Dear colleague,

The formula that links the apparent reaction order to the aggregated fraction of acid assumes that the aggregates have a single size. Here I drop that assumption by admitting dimers beside the trimers, derive the first correction to the order, and evaluate it for a model of sulfonic acid in a low-polarity ArF matrix.

Where the single size enters

Let H be the total number density of acid and h that of free acid. I keep the following premises throughout. The bake is isothermal and H is uniform. The aggregates are in equilibrium with free acid at each instant and form an ideal dilute solution, so j-fold aggregates have the density Kⱼhʲ, with K₁ = 1. Protected groups of density P disappear as dP/dt = −rP, where r is proportional to the density of one reacting species, either the free acid or the n-fold aggregate. Neither the Kⱼ nor the constant of proportionality depends on H or P. The local order is d ln r/d ln H.

Counting acid molecules gives

H = Σ jKⱼhʲ,   (1)

and the share of all acid held in clusters of size j is fⱼ = jKⱼhʲ/H. Differentiating (1),

D ≡ d ln H/d ln h = Σ jfⱼ.   (2)

Thus D is the size of the cluster that an acid molecule belongs to, averaged over the molecules. If free acid reacts, r is proportional to h and the order is

m = 1/D.   (3)

If the n-fold aggregate reacts, r is proportional to hⁿ and the order is nm = n/D.

Up to here any set of sizes is allowed. The assumption enters when the sums are cut to two terms, f₁ = 1 − w and fₙ = w. Marking this case by a subscript 0,

D₀ = 1 + (n − 1)w₀,   m₀ = 1/[1 + (n − 1)w₀],   (4)

and the order for reacting aggregates is n/[1 + (n − 1)w₀].

The first correction

Now take n ≥ 3 and admit dimers, which I assume to store acid without reacting. With their share written u = 2K₂h²/H, equations (1) and (2) become

H = h + 2K₂h² + nKₙhⁿ,   D = 1 + u + (n − 1)w.   (5)

At equal w, dimers raise D and lower the order. At given H and Kₙ, however, they also draw acid out of the larger aggregates, which acts in the opposite direction.

To collect both effects, hold H and Kₙ fixed and work to first order in K₂, so that u becomes u₀ = 2K₂h₀²/H. The acid placed in dimers must come from the other two species: HD₀ δ ln h + Hu₀ = 0. Since w is proportional to hⁿ at fixed H,

δ ln h = −u₀/D₀,   δw = −nw₀u₀/D₀.   (6)

Then δD = u₀ + (n − 1)δw = u₀[1 − (n − 1)²w₀]/D₀, and δm = −δD/D₀² gives

δm = u₀[(n − 1)²w₀ − 1]/[1 + (n − 1)w₀]³.   (7)

For reacting aggregates the shift is n times this, so the relative shift is the same for both routes. The correction changes sign at w₀ = 1/(n − 1)². Below that value the dimers raise the mean cluster size and lower the order; above it they lower the mean size and raise the order.

Trimers

For n = 3, introduce the density scale a = 1/√(3K₃) and put x = h/a and y = H/a. The balance in (5) reads

y = x + εx² + x³,   ε = 2K₂/√(3K₃).   (8)

The single parameter ε measures the departure from the assumption. The dimer share is u = ε/(ε + x + 1/x). Because x + 1/x ≥ 2, it peaks at x = 1 with the value ε/(2 + ε), so a small ε keeps it small at every H.

Without dimers w₀ = x₀²/(1 + x₀²), and therefore u₀ = εx₀/(1 + x₀²) = ε√[w₀(1 − w₀)]. Equation (7) becomes

δm = εg(w₀),   g(w) = (4w − 1)√[w(1 − w)]/(1 + 2w)³.   (9)

The function g vanishes at w = 0, 1/4 and 1. Its derivative is

g′(w) = (16w³ − 48w² + 24w − 1)/{2(1 + 2w)⁴√[w(1 − w)]}.

The cubic in the numerator has two roots between 0 and 1. They give the minimum g = −0.131 at w = 0.0458 and the maximum g = 0.0647 at w = 0.573. These two values, multiplied by ε, bound the first-order shift over the whole range of acid density.

The size of the correction

For the sulfonic acid in its matrix at the bake temperature I assume K₃ = 300 nm⁶ and K₂ = 3 nm³; the numbers below belong to this model. The constant for adding a third molecule to a dimer, K₃/K₂, then exceeds the pairing constant K₂ by the factor σ = K₃/K₂² = 33.3. The density scale is a = 0.0333 nm⁻³, the parameter ε is 0.20, and dimers hold at most 9.1% of the acid.

The table gives the order for reacting free acid. Its last column comes from solving (8) numerically and using m = y/(x + 2εx² + 3x³), with no expansion in ε.

H (nm⁻³) | w₀ | m₀ | δm from (9) | m − m₀ from (8)
0.005 | 0.021 | 0.959 | -0.0232 | -0.0216
0.02 | 0.191 | 0.724 | -0.0071 | -0.0072
0.05 | 0.426 | 0.540 | 0.0110 | 0.0095
0.1 | 0.596 | 0.456 | 0.0129 | 0.0119
0.2 | 0.728 | 0.407 | 0.0115 | 0.0109

The largest gap between the last two columns is 0.0016. The first-order shift changes sign at H = 0.0257 nm⁻³ and stays between −0.026 and +0.013. At H = 0.1 nm⁻³ it raises the order by 2.8%: from 0.456 to 0.469 if free acid reacts, and from 1.369 to 1.408 if trimers react.

The shift m − m₀ for reacting free acid is plotted against H at ε = 0.20, both to first order, from (9), and from the numerical solution of (8). Dimers lower the order at low density and raise it, by a smaller amount, at high density; the first-order curve crosses zero at w₀ = 1/4. It follows the full solution closely and slightly overstates both the dip and the peak.

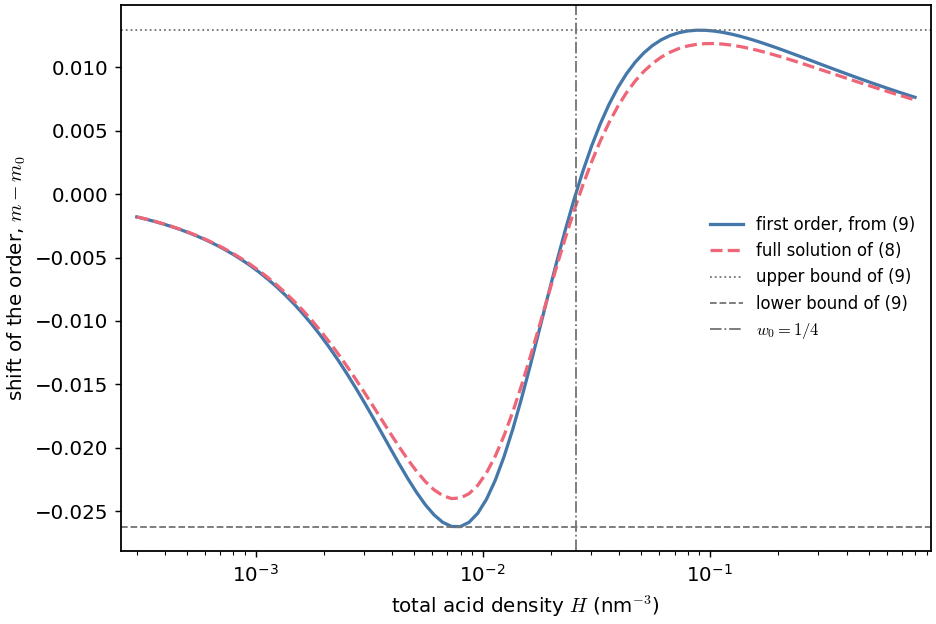

Since ε = 2/√(3σ), the first-order correction (9) at given w₀, and hence its largest magnitude over H, falls as the inverse square root of the preference for trimers. To keep the magnitude of (9) below 0.01 at every H, you would need σ above 230.

What this means for your measurement

Suppose you measure m and solve the single-size formula (4) for the trimer share. By (5), you obtain

(1/m − 1)/2 = w + u/2.   (10)

This exceeds the trimer share w by u/2 and falls short of the whole aggregated share w + u by the same amount. At H = 0.1 nm⁻³ you would infer 0.568, while the model has 0.523 in trimers and 0.090 in dimers.

You can separate the dimers from an unknown K₃ by following how the order changes with H. From the definition of the shares, dfⱼ/d ln h = (j − D)fⱼ. Hence dD/d ln h = Σ j²fⱼ − D², which is the variance V of the cluster size, and (2) and (3) give

dm/d ln H = −V/D³.   (11)

With dimers and trimers, D − 2 = (x³ − x)/y, so the order passes through 1/2 at x = 1. There f₁ = f₃ = 1/(2 + ε) and V = 2/(2 + ε). The slope at that point, with no expansion in ε, is

s = −1/[4(2 + ε)].   (12)

If trimers react, the corresponding point has order 3/2 and slope 3s.

Without dimers s = −1/8 whatever K₃ is, because a change of K₃ slides the curve of m against ln H along its axis and leaves its shape unchanged. In the model s = −0.114, smaller in magnitude by 9.1%, which is the peak dimer share. Under the premises above, a measurement of that slope gives you the neglected quantity directly: ε = −1/(4s) − 2.